\section*{Overdrive needed to approach the velocity-saturated $f_T$}

Consider a model of a strained-silicon n-channel transistor with gate length $L=$ 45 nm, width $W$ and oxide capacitance $C_{ox}$ per area. Strain is represented by an assumed mobility $\mu=$ 400 cm$^2$/(V\,s), raised from an assumed 250 cm$^2$/(V\,s), at a fixed, assumed saturation velocity $v_s=$ 100 km/s. All numbers below belong to this model.

We take a quasi-static gradual channel with constant $\mu$, no series resistance and no channel-length modulation. The mobile charge per area has magnitude $C_{ox}(V-\phi)$, where $V$ is the gate overdrive and $\phi$ the channel potential measured from the source. The gate capacitance is fixed at $WLC_{ox}$, so $f_T=g_m/(2\pi WLC_{ox})$, with $g_m=dI/dV$ in saturation. What overdrive brings $f_T$ to a fraction $\eta=$ 0.9 of $f_s=v_s/(2\pi L)=$ 354 GHz?

\subsection*{A wrong attempt}

The following attempt contains one faulty line, and its answer is wrong. Start from the saturation current with critical field $E_c$,
\begin{equation}
I=WC_{ox}v_s\frac{V^2}{V+E_cL}. \label{eq:current}
\end{equation}
Differentiation gives
\begin{equation}
f_T=f_s\left[1-\left(\frac{E_cL}{V+E_cL}\right)^2\right], \label{eq:ft}
\end{equation}
and $f_T=\eta f_s$ requires
\begin{equation}
V_\eta=E_cL\left(\frac{1}{\sqrt{1-\eta}}-1\right). \label{eq:overdrive}
\end{equation}
Now take the critical field to be that at which $\mu E$ reaches $v_s$:
\begin{equation}
E_c=v_s/\mu \qquad \text{(wrong)}. \label{eq:slip}
\end{equation}
Then $E_cL=$ 0.1125 V, and the wrong answer is $V_\eta=$ 0.243 V.

\subsection*{The symptom}

For $V\ll E_cL$, Eqs.~\eqref{eq:current} and \eqref{eq:slip} give $I\to\mu WC_{ox}V^2/L$. Yet with a drift velocity $v\le\mu E$, where $E=d\phi/dx$, integrating $I=WC_{ox}(V-\phi)v$ from source to drain gives
\begin{equation}
I\le\frac{\mu WC_{ox}}{L}\int_0^V(V-\phi)\,d\phi=\frac{\mu WC_{ox}V^2}{2L}.
\end{equation}
At small overdrive the attempt yields twice this square-law bound.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Equation~\eqref{eq:current} is built on the velocity law
\begin{equation}
v=\begin{cases}\dfrac{\mu E}{1+E/E_c}, & E\le E_c,\\ v_s, & E>E_c.\end{cases}
\end{equation}
The first branch ends at $\mu E_c/2$, which Eq.~\eqref{eq:slip} sets to $v_s/2$. Continuity requires
\begin{equation}
E_c=2v_s/\mu. \label{eq:field}
\end{equation}

\subsection*{The mended derivation}

Below saturation, $I(1+E/E_c)=\mu WC_{ox}(V-\phi)E$. Integration along the channel up to the drain voltage $V_D$ gives
\begin{equation}
I=\mu WC_{ox}\frac{VV_D-V_D^2/2}{L+V_D/E_c}.
\end{equation}
Saturation sets in when the field at the drain reaches $E_c$, so that $I=WC_{ox}v_s(V-V_D)$. Equating the two currents and using Eq.~\eqref{eq:field},
\begin{equation}
(V-V_D)(E_cL+V_D)=2VV_D-V_D^2,
\qquad
V_D=\frac{VE_cL}{V+E_cL}.
\end{equation}
Substituting this $V_D$ yields Eq.~\eqref{eq:current}. Equations~\eqref{eq:ft} and \eqref{eq:overdrive} therefore hold with $E_c=2v_s/\mu$:
\begin{equation}
V_\eta=\frac{2v_sL}{\mu}\left(\frac{1}{\sqrt{1-\eta}}-1\right).
\end{equation}

\subsection*{Size of the error}

The model has $E_cL=$ 0.225 V and needs $V_\eta=$ 0.487 V. The slip halves the required overdrive for any $0<\eta<1$, here a shortfall of 0.243 V. Biased at the wrong answer, the transistor reaches
\begin{equation}
\frac{f_T}{f_s}=1-\frac{4(1-\eta)}{\left(1+\sqrt{1-\eta}\right)^2},
\end{equation}
which is 0.769. It delivers 272 GHz instead of 318 GHz, or 14.5\% less than intended.

Since $V_\eta\propto1/\mu$, the assumed strain lowers the required overdrive from 0.778 V to 0.487 V. The slip is equivalent to a further, fictitious doubling of the mobility.

The wrong curve of $f_T$ against overdrive rises too steeply and meets the target $\eta f_s$ already at 0.243 V, where the correct strained curve has reached only 272 GHz. Both follow Eq.~\eqref{eq:ft} with $\mu=$ 400 cm$^2$/(V\,s), while the unstrained curve, with 250 cm$^2$/(V\,s) and the correct $E_c$, meets the target last. All three share $L=$ 45 nm and $v_s=$ 100 km/s and so approach the same limit $f_s$: the slip, like the strain, only rescales the voltage axis.

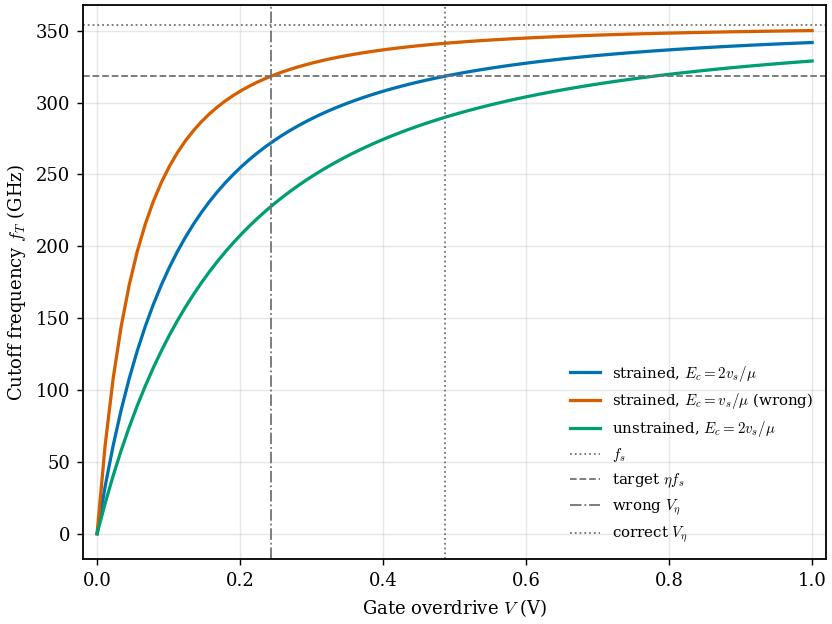

